Dear colleague,

Your Ni/NiO electrode faces air through an oxide-ion conductor at 1100 K. Suppose we change one condition at a time: which way does the voltage E move, and by how much?

Let E be the potential of the air electrode minus that of the couple, at open circuit and uniform temperature, with identical leads. Both electrodes are reversible, the electrolyte conducts oxide ions alone, and oxygen is ideal. The standard pressure is p° = 1 bar, and the condensed phases have pressure-independent chemical potentials. Air supplies p_ref/p° = 0.21.

Reference: O₂ + 4e⁻ → 2O²⁻
Couple: 2Ni + 2O²⁻ → 2NiO + 4e⁻

Per mole of O₂, the electrical work 4FE equals the drop in oxygen potential, RT ln(p_ref/p_eq). Hence

RT ln(p_eq/p°) = RT ln(p_ref/p°) − 4FE.

For 2Ni + O₂ → 2NiO with pure NiO and nickel activity a, equilibrium requires RT ln(p_eq/p°) = ΔG° − 2RT ln a. Therefore

E = [RT ln(p_ref/p°) − ΔG° + 2RT ln a]/(4F).

For pure nickel, a = 1, and the oxygen potential of the couple is ΔG° itself. As a model starting point I take an assumed reading E = 0.69 V. It gives ΔG° = −281 kJ per mole of O₂ and p_eq/p° = 4.75 × 10⁻¹⁴.

FIRST, BY REASONING

1. Replace air by pure oxygen at p°. The reference oxygen potential rises and the couple is untouched, so E rises and p_eq stays put.

2. Alloy the nickel with a metal that neither oxidises nor enters the NiO, making a = 0.5 (assumed). Nickel is now harder to oxidise, so p_eq rises and E falls. ΔG° does not change, but it no longer equals RT ln(p_eq/p°).

3. Return to pure nickel and air, and heat the cell to 1150 K. I assume a constant reaction entropy ΔS° = −170 J/(mol K) per mole of O₂. Its negative sign makes ΔG° less negative on heating, while RT ln(p_ref/p°) becomes more negative. Both lower E.

4. Double the amount of nickel, still pure. Its chemical potential is unchanged, so neither E nor p_eq moves.

THEN, BY CALCULATION

1. ΔE = (RT/4F) ln(p°/p_ref), a rise of 37.0 mV.

2. ΔE = (RT/2F) ln a, a fall of 32.9 mV. The equilibrium pressure is multiplied by 1/a² = 4.

3. With ΔS° constant, ΔG° changes by −ΔS°ΔT, so

ΔE = [R ln(p_ref/p°) + ΔS°]ΔT/(4F),

a fall of 23.7 mV. Recomputing p_eq/p° = exp(ΔG°/RT) at the new temperature multiplies it by 9.23.

Change 3, heating the cell, is plotted as E against temperature for pure nickel and air at p_ref/p° = 0.21, with ΔS° held at −170 J/(mol K). The other two curves apply change 1 or change 2 at each temperature: pure oxygen at p° lies above, the alloy with a = 0.5 in air lies below, and all three voltages fall on heating.

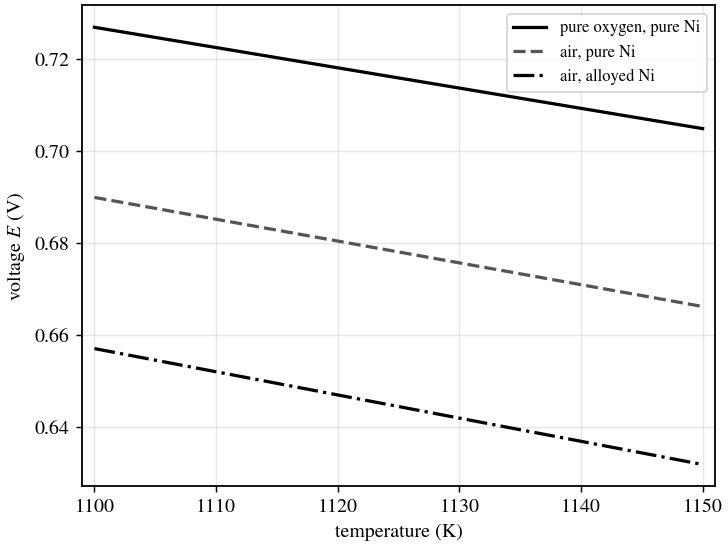

4. ΔE = 0, since no term in the formula contains an amount of substance.

These sizes belong to the model with the assumed values above. They also show why a voltage needs its reference pressure and temperature beside it: change 1 moves E while p_eq stays fixed, whereas changes 2 and 3 lower E because the oxygen potential of the couple moves closer to that of the air.